# Inferring a band tail from charge readings on a cold inversion layer

Three readings of electron sheet density against gate voltage can fix three parameters of a subband with an exponential tail: the tail width $W$, the density of states $D$ and a voltage offset $V_0$. This page derives the carrier density in closed form, inverts it for one set of readings and carries the errors of the readings through to the parameters. A further reading then tests the model.

## Model and conventions

We treat a model of a silicon (001) inversion layer under a gate. The elementary charge is $e>0$, Boltzmann's constant is $k$, and densities and capacitances are per unit area. The results rest on four premises.

1. One subband holds all the electrons. Above its edge $E_c$ it is parabolic and isotropic in the plane, with mass $m$. Its two spin states and two valleys are degenerate, so its density of states is $D=4m/(2\pi\hbar^2)=2m/(\pi\hbar^2)$.
2. Below the edge the density of states decays exponentially over an energy $W$. Neither $D$ nor $W$ depends on the filling.
3. All states, those of the tail included, are in equilibrium with a grounded source at temperature $T$. Their occupation is $f=1/[1+e^{(E-E_F)/kT}]$, and the sheet density $n$ counts every occupied state.
4. The gate couples to the sheet through a constant capacitance $C$. All other charge is fixed, and the density of states shifts rigidly with the electrostatic potential $\phi$ of the sheet.

Premises 1 and 2 give

$$
g(E)=\begin{cases}D, & E\ge E_c,\\ D\,e^{(E-E_c)/W}, & E<E_c.\end{cases}\tag{1}
$$

We measure the Fermi level from the edge and write

$$
\varepsilon=E_F-E_c,\qquad x=\frac{\varepsilon}{kT},\qquad t=\frac{kT}{W},\qquad y=\frac{\varepsilon}{W}=tx .
$$

The source fixes $E_F$, and the edge moves as $-e\phi$, so $\varepsilon=e\phi+\text{const}$. At gate voltage $V$ the capacitor holds the charge $en=C(V-\phi)+\text{const}$. Eliminating $\phi$ and collecting the constants in $V_0$ gives

$$
\mu\equiv eV-h=eV_0+\varepsilon,\qquad h\equiv\frac{e^2n}{C}.\tag{2}
$$

Here $h$ is the part of $eV$ spent on charging the capacitor. The energy $\mu$ can be computed from a reading without knowing any parameter of the subband, and it equals $\varepsilon$ up to the constant $eV_0$.

## The readings and the task

The following values were made for this exercise and are rounded as data are. The temperature is 4.2 K. The gate capacitance is 0.03000 F/m², with a relative standard uncertainty of 0.2 %. Each voltage has a standard uncertainty of 0.1 mV. All errors are independent and have zero mean.

| Reading | $V$ (mV) | $n$ (cm⁻²) | Relative uncertainty of $n$ (%) |
|---|---|---|---|
| 1 | 382.0 | 1.27 × 10⁹ | 1 |
| 2 | 397.7 | 6.92 × 10¹⁰ | 1 |
| 3 | 427.1 | 5.061 × 10¹¹ | 0.2 |
| 4 | 575.6 | 3.010 × 10¹² | 0.2 |

**Task.** Find $W$, $D$ and $V_0$ with their uncertainties from readings 1, 2 and 4. Use reading 3 to test the result, and to decide whether a sharp band edge with hotter electrons would explain the data as well.

## The density in closed form

With $u=(E-E_c)/kT$, the integral $n=\int gf\,dE$ splits at the edge:

$$
n=DkT\int_0^\infty\frac{du}{1+e^{u-x}}+DkT\int_{-\infty}^0\frac{e^{tu}\,du}{1+e^{u-x}} .
$$

The first integral is $\ln(1+e^x)$. In the second, the substitution $\xi=e^u$ gives $\int_0^1\xi^{t-1}(1+\xi e^{-x})^{-1}d\xi$. Euler's integral for the Gauss hypergeometric function reads, for $t>0$,

$$
F\equiv{}_2F_1(1,t;1+t;-e^{-x})=t\int_0^1\frac{\xi^{t-1}\,d\xi}{1+\xi e^{-x}} .
$$

For $x<0$ the argument lies outside the unit circle, and the integral defines the analytic continuation of the power series. Since $kT/t=W$,

$$
\boxed{\,n=DkT\ln(1+e^x)+DW\,{}_2F_1(1,t;1+t;-e^{-x})\,}\tag{3}
$$

for every real $x$ and every $t>0$. The first term counts the electrons above the edge. The tail contains $DW$ states per unit area, and $F$ is the fraction of them that is occupied.

The error analysis needs the slope of (3). Use $\partial f/\partial E_F=-\partial f/\partial E$ and integrate by parts. The function $g$ is continuous and $gf$ vanishes at both ends, so $\partial n/\partial\varepsilon=\int g'f\,dE$. Because $g'=g/W$ below the edge and $g'=0$ above it,

$$
\frac{\partial n}{\partial\varepsilon}=DF,\qquad s\equiv\frac{\partial\varepsilon}{\partial\ln n}=\frac{n}{DF}.\tag{4}
$$

## Two limits with bounded remainders

**Fermi level in the tail.** Let $t<1$. If the exponential in (1) is continued to all energies, the density follows from $\int_{-\infty}^{\infty}e^{tu}(1+e^{u-x})^{-1}du=\pi e^{tx}/\sin\pi t$. Subtracting the electrons in the states that were added gives

$$
n=DWG\,e^{y}-R_-,\qquad G=\frac{\pi t}{\sin\pi t},\tag{5}
$$

$$
0<R_-=DkT\int_0^\infty\frac{e^{tu}-1}{1+e^{u-x}}\,du<DW\,\frac{t^2e^{x}}{1-t}.
$$

The bound uses $f<e^{x-u}$. For $t<1$ the remainder falls faster than the leading term as $x\to-\infty$. The logarithmic slope of the density is then set by $W$, and the temperature enters through the prefactor $G$.

**Fermi level in the band.** Write $\ln(1+e^x)=x+\ln(1+e^{-x})$, where the last logarithm equals $\int_{-\infty}^0(1-f)\,du$. Count the tail as $DW$ minus its empty states. Then

$$
n=DW(1+y)+R_+,\tag{6}
$$

$$
0<R_+=DkT\int_{-\infty}^0\frac{1-e^{tu}}{1+e^{x-u}}\,du<DW\,\frac{t^2e^{-x}}{1+t},
$$

where the bound uses $1-f<e^{u-x}$. For large $x$ the density is linear in $\varepsilon$, with slope $D$ and an offset $DW$ from the filled tail.

## Inverting the readings

We take as a trial premise that $t<1$, that readings 1 and 2 obey (5) without $R_-$, and that reading 4 lies above the edge and obeys (6) without $R_+$. Step 4 checks this premise.

**Step 1: remove the capacitor.** Equation (2) gives:

| Reading | $h$ (meV) | $\mu$ (meV) |
|---|---|---|
| 1 | 0.07 | 381.93 |
| 2 | 3.70 | 394.00 |
| 3 | 27.03 | 400.07 |
| 4 | 160.75 | 414.85 |

**Step 2: find the tail width.** In the ratio of the two tail densities, $D$, $G$ and $V_0$ cancel:

$$
W=\frac{\mu_2-\mu_1}{L},\qquad L=\ln\frac{n_2}{n_1}.\tag{7}
$$

With $L$ = 3.998, the width is $W$ = 3.02 meV. Hence $t$ = 0.120 and $G$ = 1.024. Using $eV$ in place of $\mu$ would give 3.93 meV, because it would count the charging of the capacitor as motion of the Fermi level.

**Step 3: locate the edge.** Define $z=1+y_4$. Then $n_4=DWz$, and $n_2=DWG\,e^{y_2}$ with $y_2=z-1-(\mu_4-\mu_2)/W$. The ratio of these densities is free of $D$, and its logarithm gives

$$
z-\ln z=K,\qquad K=1+\frac{\mu_4-\mu_2}{W}-\ln\frac{Gn_4}{n_2}.\tag{8}
$$

The left side has its minimum, 1, at $z=1$ and grows without bound on both sides. Our readings give $K$ = 4.107, so there are two roots. The root below 1 would put reading 4 below the edge, against the trial premise. The other is $z$ = 5.878, and it yields

$$
D=\frac{n_4}{Wz},\qquad eV_0=\mu_4-W(z-1).\tag{9}
$$

The values are $D$ = 1.70 × 10¹¹ cm⁻² meV⁻¹ and $V_0$ = 400.12 mV. By premise 1, the mass is $m=\pi\hbar^2D/2$ = 0.203 $m_e$, with $m_e$ the free-electron mass.

**Step 4: check the trial premise.** The inferred $t$ is below 1. Readings 1, 2 and 4 lie at $x$ = −50.3, −16.9 and 40.7. Relative to the leading term, the bound on $R_-$ is 5.5 × 10⁻⁹ at reading 2 and smaller at reading 1. The relative bound on $R_+$ at reading 4 is 4.6 × 10⁻²¹. Both are far below the uncertainties of the densities, so the inferred parameters also solve the full equation (3) for these three readings within the precision of the data.

## How the errors carry through

### One energy error per reading

We work to first order in the errors and at first hold $T$ fixed. Write $\nu_i=\delta n_i/n_i$, $c=\delta C/C$ and $d=\delta D/D$. Equation (2) gives $\delta\mu_i=e\,\delta V_i-h_i(\nu_i-c)$.

Now regard $\varepsilon$ as the function of $n$, $D$ and $W$ obtained by inverting (3), which is possible because the slope (4) is positive. It depends on $n$ and $D$ through $n/D$, so $\partial\varepsilon/\partial\ln D=-s$. Differentiating (1) under the integral, with $v=(E_c-E)/W$, gives

$$
\left.\frac{\partial n}{\partial W}\right|_\varepsilon=DJ,\qquad J=\int_0^\infty\frac{v\,e^{-v}\,dv}{1+e^{-v/t-x}},
$$

and therefore $\partial\varepsilon/\partial W=-J/F$ at fixed $n$. Vary $\mu_i=eV_0+\varepsilon_i$ and move the errors of the data to the right:

$$
e\,\delta V_0-\frac{J_i}{F_i}\,\delta W-s_i\,d=r_i,\qquad r_i\equiv e\,\delta V_i-(h_i+s_i)\,\nu_i+h_i\,c .\tag{10}
$$

Each reading thus acts through a single energy error $r_i$. An error in the density enters it twice, through the capacitor term $h_i$ and through the filling of the subband, $s_i$.

### Solving for the parameter errors

In the tail, (5) gives $\varepsilon=W\ln[n/(DWG)]$. Hence $s=W$ and $\partial\varepsilon/\partial W=y-\gamma$, where

$$
\gamma=\frac{d\ln(WG)}{d\ln W}=\pi t\cot\pi t .
$$

In the band, (6) gives $\varepsilon=n/D-W$, so $s_4=Wz$ and $\partial\varepsilon/\partial W=-1$. The three equations (10) become

$$
\begin{aligned}
e\,\delta V_0+(y_1-\gamma)\,\delta W-Wd&=r_1,\\
e\,\delta V_0+(y_2-\gamma)\,\delta W-Wd&=r_2,\\
e\,\delta V_0-\delta W-Wz\,d&=r_4 .
\end{aligned}
$$

The difference of the first two gives $\delta W$, since $y_2-y_1=L$. The difference of the last two then gives $d$, and the last gives $\delta V_0$. With $p=(y_2+1-\gamma)/L$,

$$
\delta W=\frac{r_2-r_1}{L},\qquad d=\frac{p\,r_1+(1-p)\,r_2-r_4}{W(z-1)},\tag{11}
$$

$$
e\,\delta V_0=\left[\frac{zp}{z-1}-\frac1L\right]r_1+\left[\frac{z(1-p)}{z-1}+\frac1L\right]r_2-\frac{r_4}{z-1}.\tag{12}
$$

For our readings $\gamma$ = 0.952 and $p$ = −0.495.

### The error budget

The $r_i$ are correlated, because all of them contain $c$. Let $\sigma_V$, $\sigma_{\nu,i}$ and $\sigma_c$ be the standard uncertainties of $V_i$, $\ln n_i$ and $\ln C$. For two quantities with errors $\sum_i a_ir_i$ and $\sum_i b_ir_i$, the independence of the underlying errors gives

$$
\operatorname{Cov}=\sum_i a_ib_i\,\sigma_i^2+\Big(\sum_i a_ih_i\Big)\Big(\sum_i b_ih_i\Big)\sigma_c^2,\qquad \sigma_i^2=e^2\sigma_V^2+(h_i+s_i)^2\sigma_{\nu,i}^2 .\tag{13}
$$

Setting $b_i=a_i$ gives a variance. The values of $\sigma_1$, $\sigma_2$ and $\sigma_4$ are 0.105, 0.120 and 0.371 meV. The table lists the contributions $\lvert a_i\rvert\sigma_i$ and $\lvert\sum_i a_ih_i\rvert\sigma_c$, which add in quadrature.

| Source | $W$ (meV) | $D$ (%) | $V_0$ (mV) |
|---|---|---|---|
| Reading 1 | 0.026 | 0.35 | 0.089 |
| Reading 2 | 0.030 | 1.2 | 0.25 |
| Reading 4 | 0 | 2.5 | 0.076 |
| Capacitance | 0.0018 | 2.1 | 0.051 |
| Total | 0.040 | 3.5 | 0.28 |

The inferred parameters of the model are therefore:

- $W$ = 3.02 ± 0.04 meV
- $D$ = 1.70 × 10¹¹ cm⁻² meV⁻¹ with a relative uncertainty of 3.5 %, or $m/m_e$ = 0.203 ± 0.007
- $V_0$ = 400.1 ± 0.3 mV

By (13), the errors of $W$ and $D$ have the correlation coefficient 0.30. With this correlation included, the number of tail states per unit area, $DW$ = 5.12 × 10¹¹ cm⁻², is uncertain by 4.1 %.

### What the budget implies

**The capacitor amplifies errors in $D$.** Reading 4 and the capacitance supply the two largest contributions to the uncertainty of $D$. Both contain the factor

$$
\frac{h_4}{W(z-1)}=\frac{e^2D}{C}\,\frac{z}{z-1},
$$

which is 10.9 here. The Fermi energy at reading 4 is what remains after the much larger $h_4$ has been subtracted. Raising the density lowers the factor toward $e^2D/C$ = 9.06 but not below it. At given $D$, lowering that limit requires a larger $C$.

**A common calibration error is not amplified.** Suppose that all densities and $C$ share one relative error $\eta$. Then $h_i$ is unchanged and $r_i=-s_i\eta$. Equation (10) is solved by $d=\eta$ and $\delta W=\delta V_0=0$.

**The temperature has little effect.** Equation (7) does not contain $T$. In (8) it enters through $\delta\ln G=(1-\gamma)\,\delta T/T$, which with (9) gives $d=(1-\gamma)(z-1)^{-1}\,\delta T/T$. The coefficient of $\delta T/T$ is 0.0098.

## Testing the model with reading 3

Solving the full equation (3) for $n=n_3$ with the inferred parameters gives $x_3$ = −0.20. This reading lies within $kT$ of the edge, between the two limits. The model predicts $\mu=eV_0+kTx_3$ = 400.05 meV, and the residual $\rho$, defined as the value from the reading minus the prediction, is 0.02 meV.

The uncertainty of $\rho$ includes that of the prediction. Write the left side of (10) as the row $A_i=(1,\,-J_i/F_i,\,-s_i)$ acting on the column $(e\,\delta V_0,\delta W,d)^{\mathsf T}$, and let $A$ be the matrix with rows $A_1$, $A_2$ and $A_4$. If the model holds,

$$
\rho=r_3-A_3A^{-1}(r_1,r_2,r_4)^{\mathsf T}.\tag{14}
$$

This is again a linear combination of the $r_i$. With $J_3/F_3$ = 1.08 and $s_3$ = 3.26 meV, equation (13) gives it a standard uncertainty of 0.22 meV. The residual is smaller than its uncertainty, so reading 3 is consistent with the model.

## A tail or hot electrons?

A sharp edge with electrons at a temperature $T^*$ gives $n=N\ln(1+e^{\varepsilon/\theta})$, where $\theta=kT^*$ and $N$ is $\theta$ times the density of states. Far below the edge this is proportional to $e^{\varepsilon/\theta}$. Readings 1 and 2 alone therefore cannot distinguish a tail of width $W$ from a sharp edge with $\theta$ close to $W$.

To compare the two models, invert the sharp-edge density:

$$
\mu_i=eV_0^*+\theta\,\ell_i,\qquad \ell_i=\ln\!\left(e^{n_i/N}-1\right).
$$

This model also has three parameters. Eliminating $V_0^*$ and $\theta$ among readings 1, 2 and 4 leaves one equation for $N$:

$$
\frac{\ell_4-\ell_2}{\ell_2-\ell_1}=\frac{\mu_4-\mu_2}{\mu_2-\mu_1}.
$$

Its numerical solution is $N$ = 6.18 × 10¹¹ cm⁻². Then $\theta=(\mu_2-\mu_1)/(\ell_2-\ell_1)$ = 2.98 meV, which corresponds to $T^*$ = 34.6 K. The prediction for reading 3 is $\mu_2+\theta(\ell_3-\ell_2)$ = 401.07 meV, leaving a residual of -0.99 meV.

Equations (13) and (14) apply to this model with the parameter errors $(e\,\delta V_0^*,\delta\theta,\delta N/N)$, the rows $A_i=(1,\ell_i,-s_i)$ and $s_i=\theta\,(n_i/N)/(1-e^{-n_i/N})$. They give the residual a standard uncertainty of 0.21 meV. The sharp-edge fit misses reading 3 by 4.8 standard uncertainties, whereas the tail model meets it within one. The reading near the edge thus decides between the two models in favour of the tail.

The comparison of the two models extends to other densities: the figure shows $\mu$ for the sharp edge at $T^*$ = 34.6 K and for the readings, each less the prediction of (2) and (3) with $W$ = 3.02 meV and $T$ = 4.2 K. Both models are fitted to readings 1, 2 and 4, and they stay close together deep in the tail but separate between readings 2 and 4. At the density of reading 3 the sharp edge lies 1.02 meV above the tail model, while the reading lies only 0.02 meV above it.

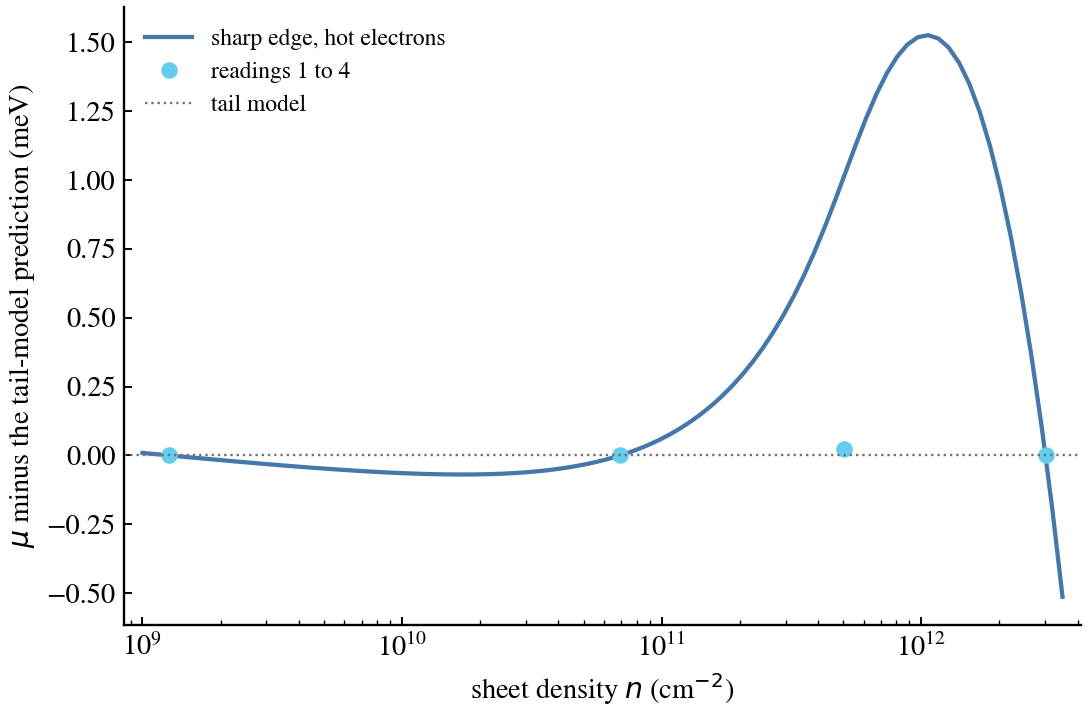

## The values behind the readings

The readings were made from (2) and (3) with the assumed model parameters $W$ = 3 meV, $m$ = 0.2 $m_e$ and $V_0$ = 400 mV, at $\varepsilon$ = −18, −6, 0 and 15 meV. Each voltage and density was displaced and rounded so that it differs from its model value by less than its standard uncertainty. Each of the three inferred parameters lies within one standard uncertainty of the value assumed for it.